**Growth-rate ceiling and best zone split for unsaturated fast cycling**

**Result**

A substrate passes repeatedly through a zone of precursor A and a zone of precursor B. The zones convert fractions a and b of the sites open to them, and a cycle with complete conversions adds the thickness G₀. The steady growth per cycle is

G = G₀ab/(a + b − ab).  (1)

Let P be the cycle period, fA and fB the fractions of P spent in the two zones, and tA and tB the Langmuir times of the two half-reactions. As P → 0 at fixed fractions, the growth rate v = G/P rises towards

v₀ = G₀/(tA/fA + tB/fB).  (2)

If fA + fB = f is fixed, the largest value of v₀ is

vmax = G₀f/(√tA + √tB)², reached at fA : fB = √tA : √tB.  (3)

For every period P > 0 and every split, v < vmax. The ceiling is approached as P → 0 at the split in (3).

At a finite period the best split instead satisfies

√tA sinh[fAP/(2tA)] = √tB sinh[fBP/(2tB)].  (4)

**Premises and conventions**

1. The surface has a fixed number of equivalent sites, each in one of two states. For Al₂O₃, A is trimethylaluminium and B is water. A turns a hydroxyl-terminated site into a methyl-terminated one, and B turns it back. Both steps are irreversible.
2. Complete conversion of all sites by A adds thickness hA, and by B adds hB. Partial conversion adds a proportional part, and G₀ = hA + hB.
3. In zone A the hydroxyl-terminated fraction decays at the rate 1/tA. In zone B the methyl-terminated fraction decays at the rate 1/tB. Both times are positive constants, independent of the period and of the zone widths.
4. The remaining time fraction 1 − f belongs to separating gas zones, in which no site changes state. Here 0 < f ≤ 1, and f stays fixed when P changes.

The dwell times are fAP and fBP, so integrating the decay laws of premise 3 gives

a = 1 − exp(−uA), b = 1 − exp(−uB), with uA = fAP/tA and uB = fBP/tB.  (5)

**Proof**

*Step 1: steady growth per cycle.* Let x be the hydroxyl-terminated fraction on entry to zone A. Zone A converts ax and leaves the hydroxyl-terminated fraction (1 − a)x. The methyl-terminated fraction is then 1 − (1 − a)x, of which zone B leaves the part 1 − b. The hydroxyl-terminated fraction at the start of the next cycle is therefore

x′ = 1 − (1 − b)[1 − (1 − a)x] = b + (1 − a)(1 − b)x.

Setting x′ = x gives the fixed point

x* = b/[1 − (1 − a)(1 − b)] = b/(a + b − ab).

Subtracting the fixed-point equation gives x′ − x* = (1 − a)(1 − b)(x − x*). By (5) the factor (1 − a)(1 − b) equals exp(−uA − uB), which lies between 0 and 1. The surface therefore converges to x* from any initial state.

In the steady state the state of the surface repeats after each cycle, so B converts as many sites as A does, namely the fraction ax*. The thickness added is (hA + hB)ax* = G₀ax*, which is (1).

*Step 2: growth rate at any period.* Inverting (1) and dividing by the rate of cycling gives

G₀/v = P(1/a + 1/b − 1).

For u > 0, 1/(1 − exp(−u)) = ½ + ½ coth(u/2). Inserting (5) therefore gives

G₀/v = (P/2)[coth(uA/2) + coth(uB/2)].  (6)

*Step 3: fast-cycling limit.* Put z = uA/2 = fAP/(2tA). Then P/2 = ztA/fA, and the first term of (6) is (tA/fA) z coth z. The second term has the same form with B in place of A. Since z coth z → 1 as z → 0,

G₀/v → tA/fA + tB/fB,

which is (2).

The approach is monotonic, because

d(z coth z)/dz = [sinh(2z) − 2z]/(2 sinh² z) > 0 for z > 0.

Here sinh y > y for y > 0 was used. Both terms of (6) thus increase with P and exceed their limits at P → 0. Hence v decreases as P increases, and v < v₀ at every P > 0.

*Step 4: best split in the limit.* With f = fA + fB, expansion of the product gives

f(tA/fA + tB/fB) = tA + tB + tAfB/fA + tBfA/fB.

Subtracting (√tA + √tB)² = tA + tB + 2√(tAtB) leaves a square:

f(tA/fA + tB/fB) − (√tA + √tB)² = (fB√tA − fA√tB)²/(fAfB) ≥ 0.  (7)

Equality requires fA/√tA = fB/√tB. Together with fA + fB = f this fixes

fA = f√tA/(√tA + √tB), fB = f√tB/(√tA + √tB).

Dividing (7) by f shows that the smallest denominator in (2) is (√tA + √tB)²/f, which proves (3). Combining v < v₀ from Step 3 with v₀ ≤ vmax proves the ceiling for all periods and splits.

*Step 5: best split at a finite period.* At fixed P, maximising v means minimising coth(uA/2) + coth(uB/2) with fB = f − fA. For positive argument the second derivative of coth y is 2 coth y/sinh² y > 0, so the sum is strictly convex in fA. It diverges at fA → 0 and at fA → f, and therefore has one stationary point, its minimum. Setting the derivative with respect to fA to zero gives

1/[tA sinh²(uA/2)] = 1/[tB sinh²(uB/2)].

Taking the positive root of the inverted equation gives (4). For P → 0, sinh y may be replaced by y, and (4) returns fA/√tA = fB/√tB. ∎

**Two consequences**

*Equal and proportional zones.* Equal zones, fA = fB = f/2, give v₀ = G₀f/[2(tA + tB)]. Zones proportional to the Langmuir times, fA : fB = tA : tB, make both terms in the denominator of (2) equal to (tA + tB)/f and give the same v₀. The best split is faster than either by the factor

g = 2(tA + tB)/(√tA + √tB)².  (8)

Since 2(tA + tB) − (√tA + √tB)² = (√tA − √tB)², g ≥ 1, with equality for tA = tB. Since (√tA + √tB)² > tA + tB, g < 2.

*Surface state at the ceiling.* As P → 0, a/P → fA/tA, b/P → fB/tB and ab/P → 0. The fixed point of Step 1 becomes x* → (fB/tB)/(fA/tA + fB/tB). At the split in (3) this equals √tA/(√tA + √tB), which is also fA/f. The hydroxyl-terminated fraction of the surface thus equals zone A's share of the reactive time.

**Numerical illustration: Al₂O₃ with slow water**

Consider a model reactor with one trimethylaluminium zone and one water zone per cycle. The assumed Langmuir time for trimethylaluminium is tA = 1 ms. Water is slower by the given factor 10, so tB = 10 ms. The assumed saturated growth per cycle is G₀ = 0.1 nm, and the reactive zones occupy the given fraction f = 0.6 of the period.

By (3), the best fast-cycling split is fA = 0.144 and fB = 0.456, a width ratio fB/fA of 3.16 at constant substrate speed. The ceiling is vmax = 3.46 nm/s. Equal zones have the limit 2.73 nm/s, so the gain factor (8) is 1.27. At the ceiling the hydroxyl-terminated fraction on entry to zone A is 0.240.

Now take a period of P = 20 ms:

| Quantity | Split from (3) | Split from (4) |
|---|---|---|
| fA | 0.144 | 0.123 |
| fB | 0.456 | 0.477 |
| Conversion a | 0.944 | 0.915 |
| Conversion b | 0.598 | 0.615 |
| Growth per cycle (nm) | 0.0578 | 0.0581 |
| Growth rate (nm/s) | 2.888 | 2.907 |

At this period the split from (4) gives the higher rate, and both rates lie below vmax. These values are results of the model with its assumed Langmuir times and saturated growth per cycle.

The maximum of the growth rate moves to smaller fA and drops further below vmax as the period lengthens. The curves show v against fA in the limit P → 0, from (2), and at periods of 20 ms and 50 ms, from (6), with tA = 1 ms, tB = 10 ms, G₀ = 0.1 nm and fA + fB = 0.6 held fixed. Only the limiting curve reaches the ceiling, and it does so at the split from (3).

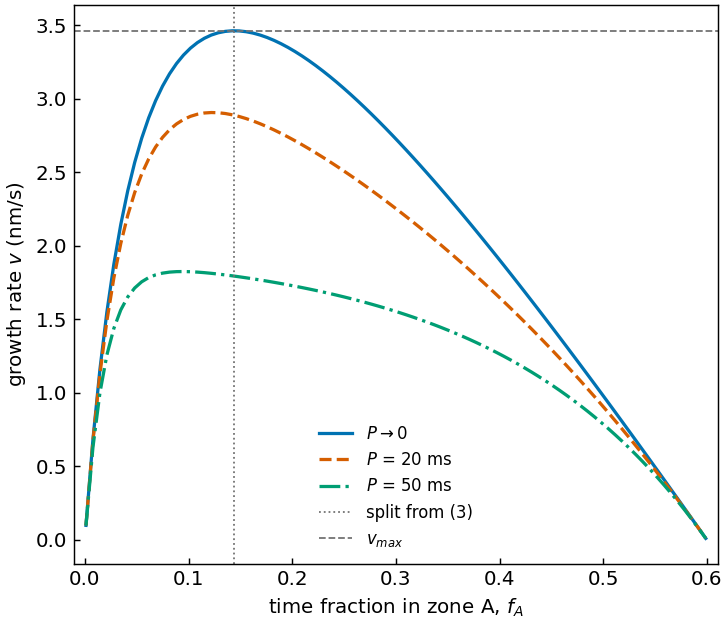

